# Why does phonon relaxation in a flat silicon dot stop growing as $\omega^5$?

**Question.** I model a SiMOS dot as a flat, circular harmonic well with an orbital transition of 4 meV and an oscillator length $l=\sqrt{\hbar/(m\omega_0)}$ of 10 nm. With a deformation-potential coupling and the dipole approximation $e^{-i\mathbf q\cdot\mathbf r}\approx 1-i\mathbf q\cdot\mathbf r$, I get a relaxation rate proportional to $\omega^5$. But the emitted phonon has a wavevector $\omega/v$, and for my dot $\omega l/v$ is not small. What replaces the $\omega^5$ law, and does the same answer hold for a spin flip and for the decay of the orbital state itself?

---

**Answer.** The dipolar rate is multiplied by

$$F(s)=\frac34\int_{-1}^{1}(1-u^2)\,e^{-s^2(1-u^2)/2}\,du,\qquad s=\frac{\omega l}{v}.$$

This factor tends to 1 for small $s$ and to $3/s^4$ for large $s$. At fixed $l$ and fixed orbital admixture, the rate therefore crosses over from $\omega^5$ to $\omega$. For the decay of the orbital state, $l$ itself changes with $\omega=\omega_0$, and at fixed mass the crossover runs from $\omega_0^4$ to $\omega_0^2$. The derivation follows.

## 1. Premises

1. The electron sits in one valley and moves in the plane $z=0$, in the potential $\tfrac12 m\omega_0^2(x^2+y^2)$. The dot has zero thickness.
2. The phonons are those of an infinite, homogeneous, isotropic medium of density $\rho$ and volume $V$. One longitudinal branch couples, with $\omega_q=vq$.
3. The coupling is isotropic: $H_{\rm ep}=\Xi\,\nabla\cdot\mathbf u(\mathbf r)$, with a constant $\Xi$.
4. No phonons are present initially, and the coupling is weak enough for Fermi's golden rule.

Angles are measured from the dot normal: $u=\cos\theta$, and $\varphi$ is the azimuth from the $x$ axis. All rates are transition probabilities per unit time.

## 2. The two transitions

**Orbital decay.** The initial state $|1\rangle$ has one quantum along $x$ and none along $y$. The final state is the ground state $|0\rangle$. The phonon frequency is $\omega=\omega_0$, and the electronic matrix element is

$$M(\mathbf q)=\langle 0|e^{-i\mathbf q\cdot\mathbf r}|1\rangle .$$

**Spin flip.** Here the phonon frequency is set by the Zeeman splitting $\hbar\omega$, with $\omega<\omega_0$, and $l$ stays fixed as $\omega$ is tuned. Phonons do not act on the spin in premise 3, so a mixing term is needed. Take a transverse field gradient,

$$H'=f\,x\,\sigma_x,\qquad H_Z=\tfrac12\hbar\omega\,\sigma_z ,$$

where $f$ is an energy per length and $fl\ll\hbar(\omega_0-\omega)$. The operator $x$ connects $|0\rangle$ to $|1\rangle$ alone, with $\langle1|x|0\rangle=l/\sqrt2$. To first order in $f$ the two spin states are

$$|\widetilde{0\uparrow}\rangle=|0\uparrow\rangle-\frac{fl/\sqrt2}{\hbar(\omega_0-\omega)}|1\downarrow\rangle,\qquad
|\widetilde{0\downarrow}\rangle=|0\downarrow\rangle-\frac{fl/\sqrt2}{\hbar(\omega_0+\omega)}|1\uparrow\rangle .$$

The oscillator functions are real, so $\langle1|e^{-i\mathbf q\cdot\mathbf r}|0\rangle=\langle0|e^{-i\mathbf q\cdot\mathbf r}|1\rangle=M$. The two admixtures then add:

$$\langle\widetilde{0\downarrow}|e^{-i\mathbf q\cdot\mathbf r}|\widetilde{0\uparrow}\rangle=c\,M(\mathbf q),$$

$$c=-\frac{fl}{\sqrt2\,\hbar}\left[\frac1{\omega_0-\omega}+\frac1{\omega_0+\omega}\right]=-\frac{\sqrt2\,fl\,\omega_0}{\hbar(\omega_0^2-\omega^2)} .$$

The coefficient $c$ does not depend on $\mathbf q$. Both transitions thus have the matrix element $cM(\mathbf q)$, with $c=1$ for the orbital decay, and they share one form factor.

## 3. The matrix element without the dipole approximation

The one-dimensional oscillator functions are

$$\phi_0(x)=\frac{e^{-x^2/(2l^2)}}{\pi^{1/4}l^{1/2}},\qquad \phi_1(x)=\frac{\sqrt2\,x}{l}\,\phi_0(x).$$

The Gaussian Fourier integral gives

$$\int\phi_0^2\,e^{-ikx}dx=e^{-k^2l^2/4}.$$

A factor $x$ under the integral is produced by $i\,d/dk$. Therefore

$$\int\phi_0\phi_1\,e^{-ikx}dx=\frac{\sqrt2}{l}\,i\frac{d}{dk}e^{-k^2l^2/4}=-\frac{i\,kl}{\sqrt2}\,e^{-k^2l^2/4}.$$

The $x$ motion contributes this last integral with $k=q_x$. The $y$ motion stays in its ground state and contributes $e^{-q_y^2l^2/4}$. The $z$ motion contributes 1, because the thickness is zero. Squaring the product gives

$$|M(\mathbf q)|^2=\frac{q_x^2l^2}{2}\,e^{-(q_x^2+q_y^2)l^2/2}.$$

Energy conservation fixes $q=\omega/v$, so $ql=s$. With $q_x=q\sqrt{1-u^2}\cos\varphi$ and $q_x^2+q_y^2=q^2(1-u^2)$,

$$|M|^2=\frac{s^2}{2}(1-u^2)\cos^2\!\varphi\;e^{-s^2(1-u^2)/2}.$$

The dipole approximation replaces the exponential by 1.

## 4. The golden-rule rate

The displacement field is

$$\mathbf u(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\rho V\omega_q}}\;\hat{\mathbf q}\left(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+b^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right).$$

Its divergence brings down a factor of modulus $q$. The squared matrix element for emission into the empty mode $\mathbf q$ is therefore

$$\frac{\Xi^2\hbar q^2}{2\rho V\omega_q}\,|c|^2|M(\mathbf q)|^2 .$$

Replace the mode sum by $V\int d^3q/(2\pi)^3$. The golden rule then reads

$$\Gamma=\frac{2\pi}{\hbar}\int\frac{q^2\,dq\,d\Omega}{(2\pi)^3}\;\frac{\Xi^2\hbar q}{2\rho v}\,|c|^2|M|^2\,\delta(\hbar\omega-\hbar vq).$$

The delta function sets $q=\omega/v$ and contributes $1/(\hbar v)$:

$$\Gamma=\frac{\Xi^2|c|^2}{8\pi^2\rho\hbar v^2}\left(\frac{\omega}{v}\right)^3\int|M|^2d\Omega .$$

In the angular integral, $\int_0^{2\pi}\cos^2\varphi\,d\varphi=\pi$, so

$$\int|M|^2d\Omega=\frac{\pi s^2}{2}\int_{-1}^1(1-u^2)e^{-s^2(1-u^2)/2}du=\frac{2\pi}{3}\,s^2F(s).$$

The last step uses the definition of $F$, whose prefactor $\tfrac34$ compensates $\int_{-1}^1(1-u^2)du=\tfrac43$. Inserting $s=\omega l/v$ yields

$$\boxed{\;\Gamma=|c|^2\,\frac{\Xi^2l^2\omega^5}{12\pi\rho\hbar v^7}\;F\!\left(\frac{\omega l}{v}\right)\;}$$

The factor in front of $F$ is the dipolar rate.

## 5. The form factor: closed form and limits

**Closed form.** Put $a=s^2/2$ and $X=\sqrt a=s/\sqrt2$, and use Dawson's function

$$D(X)=e^{-X^2}\int_0^Xe^{t^2}dt,\qquad D'(X)=1-2XD(X).$$

The substitution $t=Xu$ gives

$$J(a)=\int_{-1}^1e^{-a(1-u^2)}du=\frac{2D(X)}{X}.$$

Since $F=-\tfrac34\,dJ/da$ and $d/da=(2X)^{-1}d/dX$,

$$F=\frac34\left[\frac{(2X^2+1)\,D(X)}{X^3}-\frac1{X^2}\right],\qquad X=\frac{s}{\sqrt2}.$$

**Small $s$.** For $y\ge0$ one has $1-y\le e^{-y}\le1$. Apply this with $y=s^2(1-u^2)/2$ and use $\int_{-1}^1(1-u^2)^2du=\tfrac{16}{15}$:

$$1-\tfrac25s^2\le F(s)\le1 .$$

Hence $F\to1$ as $s\to0$, and the dipolar rate is an upper bound at every $s$.

**Large $s$.** The integrand is even in $u$. Substitute $w=1-u^2=\sin^2\theta$ on $0\le u\le1$, where $du=-dw/(2\sqrt{1-w})$:

$$F(s)=\frac34\int_0^1\frac{w\,e^{-s^2w/2}}{\sqrt{1-w}}\,dw .$$

The factor $1/\sqrt{1-w}$ is integrable on this interval and has the power series $1+w/2+\dots$ at $w=0$. Watson's lemma then permits integration term by term with the upper limit moved to infinity:

$$F(s)=\frac34\left[\frac{1}{a^2}+\frac{1}{a^3}+O(a^{-4})\right]=\frac{3}{s^4}\left[1+\frac{2}{s^2}+O(s^{-4})\right].$$

**Why a power and not an exponential.** A phonon emitted in the plane has $w=1$ and carries the factor $e^{-s^2/2}$. A phonon emitted near the normal has little in-plane wavevector, and a dot of zero thickness imposes no penalty on $q_z$. The surviving emission fills two cones around the normal, with $w$ of order $1/s^2$. One power of $1/s^2$ comes from the solid angle of the cones. The other comes from the factor $q_x^2$ in $|M|^2$, which vanishes on the normal itself.

## 6. What power of $\omega$ results

**Fixed $l$ and fixed $c$.** Define the local exponent $p=d\ln(\omega^5F)/d\ln\omega$. Differentiating the integral for $F$ with respect to $s$ brings down $-sw$, so

$$p(s)=5-s^2\langle\sin^2\theta\rangle,\qquad
\langle\sin^2\theta\rangle=\frac{\int_{-1}^1(1-u^2)^2e^{-s^2(1-u^2)/2}du}{\int_{-1}^1(1-u^2)e^{-s^2(1-u^2)/2}du}.$$

The average is taken over the directions of the emitted phonons. The same expansion as above gives $\langle\sin^2\theta\rangle=(4/s^2)[1+1/s^2+\dots]$ for large $s$. Thus $p=1-4/s^2+\dots$, and the exponent reaches 1 from below.

| $s$ | $F(s)$ | $3/s^4$ | $p(s)$ |
|---|---|---|---|
| 1 | 0.674 | 3 | 4.22 |
| 2 | 0.225 | 0.188 | 2.27 |
| 4 | 0.0140 | 0.0117 | 0.500 |
| 8 | 7.57 × 10⁻⁴ | 7.32 × 10⁻⁴ | 0.929 |

The limiting rate is

$$\Gamma\to|c|^2\,\frac{\Xi^2\,\omega}{4\pi\rho\hbar v^3l^2}\qquad(s\gg1).$$

The two limiting laws intersect where $3/s^4=1$, at $\omega_c=3^{1/4}v/l$.

The full rate is compared here with its two limiting laws as a function of $s=\omega l/v$, at fixed $l$ and $c$ and in units of the dipolar rate at $s=1$. At the intersection, $s=$ 1.32, the full rate lies below both laws. It then crosses the linear law and approaches it from above, while the dipolar law continues to rise as $s^5$.

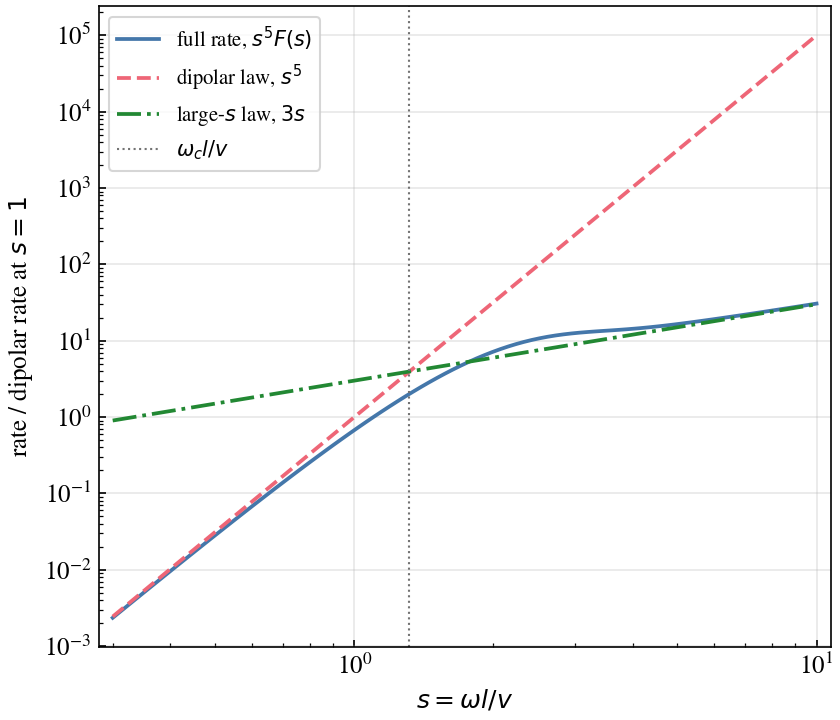

**Spin flip.** The coefficient from section 2 multiplies the rate by

$$|c|^2=\frac{2f^2l^2}{\hbar^2\omega_0^2}\left(1-\frac{\omega^2}{\omega_0^2}\right)^{-2}.$$

This is constant to leading order for $\omega\ll\omega_0$. The spin-flip rate is then proportional to $\omega^5$ for $\omega\ll v/l$, and to $\omega$ in the window $v/l\ll\omega\ll\omega_0$. The window exists if $\omega_0l/v\gg1$. Outside it, the boxed formula applies with the full $|c|^2$, as long as $fl\ll\hbar(\omega_0-\omega)$.

**Orbital decay.** Here $c=1$ and $\omega=\omega_0$, while $l^2=\hbar/(m\omega_0)$. If the confinement is changed at fixed mass, $s$ grows as the square root of $\omega_0$:

$$s^2=\frac{\hbar\omega_0}{mv^2},\qquad \Gamma=\frac{\Xi^2\omega_0^4}{12\pi\rho mv^7}\,F(s).$$

The limits follow from $F\to1$ and $F\to3/s^4=3m^2v^4/(\hbar\omega_0)^2$:

$$\Gamma\to\frac{\Xi^2\omega_0^4}{12\pi\rho mv^7}\quad(s\ll1),\qquad
\Gamma\to\frac{\Xi^2m\,\omega_0^2}{4\pi\rho\hbar^2v^3}\quad(s\gg1).$$

## 7. What zero thickness means

Give the dot a normalised vertical profile $|\chi(z)|^2$ with variance $\sigma_z^2$, the same in both orbital states. Then $|M|^2$ acquires the factor

$$G=\left|\int|\chi(z)|^2e^{-iq_zz}dz\right|^2=\iint|\chi(z)|^2|\chi(z')|^2\cos[q_z(z-z')]\,dz\,dz'.$$

Since $1-y^2/2\le\cos y\le1$, and the mean of $(z-z')^2$ is $2\sigma_z^2$,

$$1-q_z^2\sigma_z^2\le G\le1 .$$

The zero-thickness result is recovered for $\sigma_z\ll v/\omega$. For any other profile of this product form, it is an upper bound on the rate.

## 8. Numbers for the dot in the question

Take the orbital decay with $\hbar\omega_0=$ 4 meV and $l=$ 10 nm. These two data fix the in-plane mass of the model, $m=\hbar/(\omega_0l^2)=$ 0.190 electron masses. The medium is described by assumed parameters: $v=$ 9000 m/s, $\rho=$ 2300 kg/m³ and $\Xi=$ 5 eV. The rates below are therefore those of the model.

| Quantity | Value |
|---|---|
| $s=\omega_0l/v$ | 6.75 |
| $F(s)$ | 0.00151 |
| $3/s^4$ | 0.00144 |
| $\langle\sin^2\theta\rangle$ of the emitted phonons | 0.0900 |
| Dipolar rate | 1.22 × 10¹³ s⁻¹ |
| Rate with $F$ | 1.84 × 10¹⁰ s⁻¹ |
| Lifetime $1/\Gamma$ with $F$ | 54.3 ps |
| Crossover energy $\hbar\omega_c$ at this $l$ | 0.780 meV |

The transition lies above the crossover energy, and the form factor lowers the rate by a factor of 661. The dipolar rate exceeds $\omega_0$ itself, which contradicts the weak coupling assumed in premise 4. With the form factor, $\Gamma/\omega_0=$ 0.00303, so the level width $\hbar\Gamma$ is less than a hundredth of the transition energy.

By section 7, the zero-thickness value applies to this model for $\sigma_z\ll v/\omega_0=$ 1.48 nm. For a thicker profile of the same product form, 1.84 × 10¹⁰ s⁻¹ is an upper bound on the rate.